\section*{When folding makes a gap direct, and how bright it becomes}

\textbf{Lecturer:} Start with a crystal built of equal layers stacked along $z$, one every distance $d$, and keep to states whose in-plane wave vector is zero. Let $T$ shift a function upwards by one layer, $(T\psi)(\mathbf r)=\psi(\mathbf r-d\hat{\mathbf z})$, and suppose that $T$ commutes with the parent Hamiltonian $H_0$. A Bloch state then obeys
\begin{equation}
T|k\rangle=e^{-ikd}|k\rangle ,
\label{bloch}
\end{equation}
and $k$ is defined up to multiples of $2\pi/d$. The valence maximum $|v\rangle$ lies at $k=0$ and the conduction minimum at $k_0\neq0$. Now add a potential $V$ that repeats only after $N$ layers, with period $D=Nd$.

\textbf{Student:} And the zone shrinks, so the minimum lands at $\Gamma$. Isn't that just relabelling?

\textbf{Lecturer:} The relabelling needs a condition. The remaining translation is $T^N$. A state sits at the centre of the small zone if $T^N$ leaves it unchanged, so by \eqref{bloch} we need $e^{-ik_0D}=1$:
\begin{equation}
k_0=\frac{2\pi l}{D},\qquad l \text{ an integer}.
\label{fold}
\end{equation}
If $l$ is a multiple of $N$, then $k_0$ is a multiple of $2\pi/d$ and the state was at $\Gamma$ from the start. The new arrivals have $l=1,\dots,N-1$ up to such multiples.

\textbf{Student:} That is geometry. Where does $V$ enter?

\textbf{Lecturer:} The same condition decides what $V$ may couple. Since $V$ commutes with $T^N$,
\begin{equation}
\langle k'|V|k\rangle=\langle k'|(T^N)^\dagger V\,T^N|k\rangle
=e^{i(k'-k)D}\langle k'|V|k\rangle .
\label{couple}
\end{equation}
The element vanishes unless $k'-k$ is a multiple of $2\pi/D$. With $k'=0$ this is \eqref{fold} again. Folding therefore permits a coupling between the valley and $\Gamma$, but it does not supply one.

\subsection*{From L to the hexagonal zone centre}

\textbf{Student:} Take hexagonal 2H germanium. Why should L fold there?

\textbf{Lecturer:} First count phases in the diamond structure, with cube edge $a$ and $z$ along $[111]$. The L point on that axis and a lattice vector leading to the next bilayer are
\begin{equation}
\mathbf k_L=\frac{\pi}{a}(1,1,1),\qquad \mathbf R=\frac a2(1,1,0),\qquad \mathbf k_L\cdot\mathbf R=\pi .
\label{lpoint}
\end{equation}
The rise of $\mathbf R$ along $[111]$ is $d=a/\sqrt3$, and $|\mathbf k_L|=\sqrt3\,\pi/a=\pi/d$. An L state changes sign from one bilayer to the next. The 2H stack repeats after two bilayers, $D=2d$, so $k_0=\pi/d=2\pi/D$ and \eqref{fold} holds with $l=1$.

\textbf{Student:} I object. The 2H crystal is not diamond plus a weak potential. Its bilayers are turned relative to each other.

\textbf{Lecturer:} Agreed, so I won't perturb diamond. Let $H_0$ be the Hamiltonian of the ideal 2H stack itself, without spin--orbit coupling. Successive bilayers are related by a screw operation $S$: a half turn about $z$ followed by a rise $d$. It commutes with $H_0$, and two of them make the pure translation by $D$. At the hexagonal zone centre $S^2=1$, hence $S=\pm1$. This sign takes over the role of the bilayer phase.

\textbf{Student:} Show me states that carry it.

\textbf{Lecturer:} Model the conduction band by one orthonormal function $|n\rangle$ per bilayer, chosen so that $S|n\rangle=|n+1\rangle$, on a ring of an even number $M$ of bilayers. Its Bloch states are
\begin{equation}
|q\rangle=\frac1{\sqrt M}\sum_n e^{iqnd}|n\rangle,\qquad S|q\rangle=e^{-iqd}|q\rangle .
\label{screwbloch}
\end{equation}
Call $|\Gamma\rangle$ the state with $q=0$ and $|L\rangle$ the one with $q=\pi/d$. They have $S=+1$ and $S=-1$. With on-site energy $E_0$ and hopping $t>0$ between neighbouring bilayers,
\begin{equation}
\varepsilon(q)=E_0+2t\cos qd,\qquad \Delta\equiv\varepsilon_\Gamma-\varepsilon_L=4t>0 .
\label{band}
\end{equation}
The minimum is the L-type state. I measure all energies from the valence state $|v\rangle$, which I place at the zone centre as the valence maximum, and take $\varepsilon_L>0$.

\subsection*{The selection rule}

\textbf{Student:} Then the gap is direct in the hexagonal zone. Light should excite it.

\textbf{Lecturer:} Test that for light polarised along $x$, across the axis. The half turn reverses $x$, so $Sp_xS^\dagger=-p_x$. Let $S|v\rangle=s_v|v\rangle$. Inserting $S^\dagger S=1$ on both sides of $p_x$ gives
\begin{equation}
\langle\Gamma|p_x|v\rangle=-s_v\langle\Gamma|p_x|v\rangle,\qquad
\langle L|p_x|v\rangle=+s_v\langle L|p_x|v\rangle .
\label{screwrule}
\end{equation}
I assume that the transition to $|\Gamma\rangle$ is allowed, $P\equiv\langle\Gamma|p_x|v\rangle\neq0$. The first equation then forces $s_v=-1$, and the second gives $\langle L|p_x|v\rangle=0$. The gap is direct by wave vector and, for light polarised across the axis, dark by the screw. That is what I mean by pseudo-direct.

\textbf{Student:} But the 2H potential has period $D$. Surely it mixes $|L\rangle$ with $|\Gamma\rangle$?

\textbf{Lecturer:} Not while it respects the screw. Take any added potential $V$ of period $D$ and split it:
\begin{equation}
V_\pm=\tfrac12\left(V\pm SVS^\dagger\right),\qquad SV_\pm S^\dagger=\pm V_\pm .
\label{split}
\end{equation}
The second relation holds because $S^2$ commutes with $V$. Inserting $S^\dagger S$ once more,
\begin{equation}
\langle\Gamma|V_+|L\rangle=(+1)(-1)\langle\Gamma|V_+|L\rangle=0 .
\label{even}
\end{equation}
The even part can join $H_0$. Only the odd part couples the pair, and by the same argument it has no diagonal elements in $|\Gamma\rangle$ and $|L\rangle$. From here on $V$ means the odd part.

\textbf{Student:} Give me an odd potential.

\textbf{Lecturer:} Make alternate bilayers inequivalent, raising one by $U$ and lowering the next:
\begin{equation}
V=U\sum_n(-1)^n|n\rangle\langle n|,\qquad
W\equiv\langle\Gamma|V|L\rangle=\frac UM\sum_n(-1)^n(-1)^n=U .
\label{alternate}
\end{equation}

\textbf{Student:} I'd have used the Fourier component $V_G$.

\textbf{Lecturer:} Be careful with it. Let the potential be $V(z)=V_G(e^{iGz}+e^{-iGz})$ with real $V_G$ and $G=\pi/d$. Suppose the layer functions are so narrow that $V$ is diagonal in them, with the value $V(nd)$. Then
\begin{equation}
V(nd)=2V_G(-1)^n,\qquad W=2V_G .
\label{fourier}
\end{equation}
Both components act on the same pair, because $G$ and $-G$ differ by $2\pi/d$. The quantity that belongs in the result is the matrix element $W$.

\subsection*{Borrowing strength}

\textbf{Student:} Now the mixing. You'll quote perturbation theory?

\textbf{Lecturer:} We can do it in two lines. Write the perturbed valley state as $|L'\rangle=|L\rangle+c\,|\Gamma\rangle$ with energy $\varepsilon_L+\delta$, before normalisation. Project the eigenvalue equation on $\langle\Gamma|$ and on $\langle L|$:
\begin{equation}
\varepsilon_\Gamma c+W=(\varepsilon_L+\delta)c,\qquad
\varepsilon_L+W^*c=\varepsilon_L+\delta .
\label{project}
\end{equation}
The second gives $\delta=W^*c$. Since $c$ starts at first order in $W$, $\delta$ starts at second order, and the first equation yields
\begin{equation}
c=-\frac W\Delta,\qquad \delta=-\frac{|W|^2}{\Delta}
\label{mix}
\end{equation}
to leading order. Normalisation changes $|L'\rangle$ by a factor that differs from one at second order. As $\langle L|p_x|v\rangle=0$, the leading matrix element is
\begin{equation}
\langle L'|p_x|v\rangle=-\frac{W^*}{\Delta}P,\qquad
\frac{|\langle L'|p_x|v\rangle|^2}{|P|^2}=\frac{|W|^2}{\Delta^2}.
\label{moment}
\end{equation}

\textbf{Student:} You let the conduction state borrow. Why can't the valence state borrow too?

\textbf{Lecturer:} It can. With all bands kept, the first-order amplitude is
\begin{equation}
\sum_{n}\frac{\langle L|V|n\rangle\langle n|p_x|v\rangle}{\varepsilon_L-\varepsilon_n}
+\sum_{m}\frac{\langle L|p_x|m\rangle\langle m|V|v\rangle}{\varepsilon_v-\varepsilon_m},
\label{allbands}
\end{equation}
where $n$ runs over states other than $L$, $m$ over states other than $v$, and terms with equal energies are assumed to have no coupling. These terms add before squaring, so they can interfere. My premise is that $V$ acts within the pair $|\Gamma\rangle,|L\rangle$ alone. This leaves the term $n=\Gamma$, which is \eqref{moment}.

\textbf{Student:} Then the oscillator strength falls by $|W|^2/\Delta^2$. Done?

\textbf{Lecturer:} One factor is missing. For a transition from $|i\rangle$ to $|f\rangle$ with energy $E_{fi}>0$ and polarisation $x$, the convention is
\begin{equation}
f=\frac{2|\langle f|p_x|i\rangle|^2}{m_eE_{fi}} .
\label{fdef}
\end{equation}
The two transitions have different energies. Let $f_\Gamma$ be the strength of the transition from $|v\rangle$ to $|\Gamma\rangle$ at $W=0$. Since $\delta$ is of second order, it affects the result at fourth order, and
\begin{equation}
\boxed{\;\frac{f_L}{f_\Gamma}=\frac{\varepsilon_\Gamma}{\varepsilon_L}\,
\frac{|W|^2}{(\varepsilon_\Gamma-\varepsilon_L)^2}\;}
\label{result}
\end{equation}
to second order in $W$. The ratio of squared momentum elements lacks the first factor. The ratio of oscillator strengths has it.

\textbf{Student:} What if the valley lies inside the parent zone? Then $k_0$ and $-k_0$ both fold.

\textbf{Lecturer:} Return to layers related by pure translation. There $T$ commutes with $p_x$, so both valleys start dark. Let $W_\pm=\langle\Gamma|V|{\pm k_0}\rangle$, let the two valleys be degenerate, and let $V$ not couple them to each other or shift them. With $w=\sqrt{|W_+|^2+|W_-|^2}>0$, form
\begin{equation}
|b\rangle=\frac{W_+^*|k_0\rangle+W_-^*|{-k_0}\rangle}{w},\qquad
|u\rangle=\frac{W_-|k_0\rangle-W_+|{-k_0}\rangle}{w}.
\label{pair}
\end{equation}
They are orthonormal, with $\langle\Gamma|V|b\rangle=w$ and $\langle\Gamma|V|u\rangle=0$. One combination borrows with $|W|^2$ replaced by $w^2$, and the other stays dark. At $k_0=\pi/d$ the two labels name one state, so the 2H case has no such doubling.

\subsection*{A check without the expansion}

\textbf{Student:} I'd trust \eqref{result} more if you diagonalised the pair.

\textbf{Lecturer:} Choose the phase of $|L\rangle$ so that $W\geq0$, and rotate:
\begin{equation}
|L'\rangle=\cos\theta\,|L\rangle-\sin\theta\,|\Gamma\rangle,\qquad
|\Gamma'\rangle=\sin\theta\,|L\rangle+\cos\theta\,|\Gamma\rangle .
\label{rotate}
\end{equation}
The element between the rotated states is $W\cos2\theta-\tfrac12\Delta\sin2\theta$. It vanishes for $\tan2\theta=2W/\Delta$ with $0\leq2\theta<\pi/2$. Hence
\begin{equation}
\sin^2\theta=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4W^2}}\right),\qquad
\varepsilon_-=\frac{\varepsilon_\Gamma+\varepsilon_L-\sqrt{\Delta^2+4W^2}}2 ,
\label{closed}
\end{equation}
where $\varepsilon_-$ is the energy of $|L'\rangle$. For $\varepsilon_->0$, the definition \eqref{fdef} gives
\begin{equation}
\frac{f_L}{f_\Gamma}=\frac{\varepsilon_\Gamma}{\varepsilon_-}\sin^2\theta .
\label{full}
\end{equation}
For small $W/\Delta$, $\sin^2\theta\to W^2/\Delta^2$ and $\varepsilon_-\to\varepsilon_L$, which returns \eqref{result}.

\subsection*{Numbers for a model 2H stack}

\textbf{Student:} Put in numbers for hexagonal germanium.

\textbf{Lecturer:} I'll use a model 2H germanium stack, and every parameter is assumed: a bilayer rise $d$ of 0.33~nm, transition energies $\varepsilon_L$ of 0.35~eV and $\varepsilon_\Gamma$ of 0.65~eV, and an alternation $U$ of 20~meV. The period $D$ is 0.660~nm, and the folded wave number $2\pi/D$ is 9.52~nm$^{-1}$. The separation $\Delta$ is 0.300~eV.

By \eqref{alternate}, $W=U$. The ratio of squared momentum elements from \eqref{moment} is 0.444\,\%. The energy factor $\varepsilon_\Gamma/\varepsilon_L$ is 1.86, so \eqref{result} gives
\begin{equation}
\frac{f_L}{f_\Gamma}=\text{0.825\,\%}.
\label{number}
\end{equation}

\textbf{Student:} And the diagonalised pair?

\textbf{Lecturer:} Equation \eqref{full} gives 0.818\,\%, slightly below the second-order value. The valley moves down by 1.33~meV.

Compare the second-order ratio \eqref{result} with the ratio \eqref{full} of the diagonalised pair, both plotted against the alternation $U$ with $\varepsilon_L$ held at 0.35~eV and $\varepsilon_\Gamma$ at 0.65~eV. At the assumed $U$ of 20~meV the curves nearly coincide. As $U$ grows, the second-order curve rises further and further above the other.

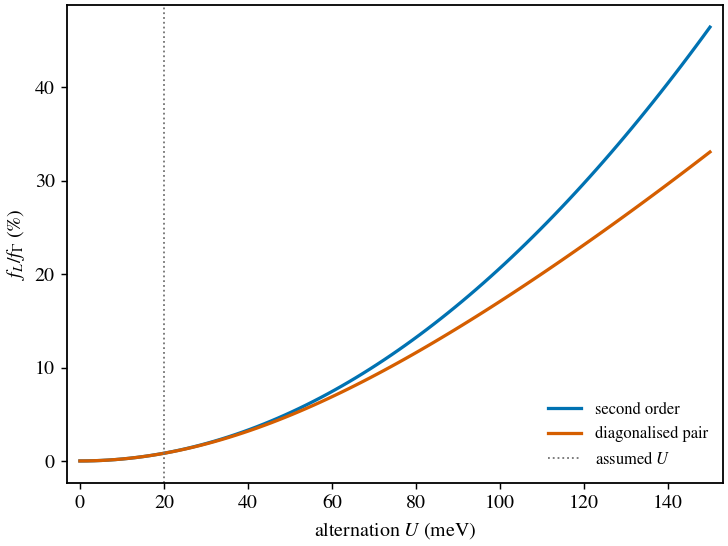

\textbf{Student:} Suppose I had inserted the Fourier amplitude of the cosine in \eqref{fourier} for $W$.

\textbf{Lecturer:} That amplitude is 10.0~meV, and you would have found 0.206\,\%, a quarter of the second-order result.

\textbf{Student:} And with all bilayers equivalent?

\textbf{Lecturer:} Then $U=0$ and the strength for light polarised along $x$ is zero within the stated premises, although L is still folded to $\Gamma$. Folding fixes the wave vector. The odd potential supplies the brightness for this polarisation.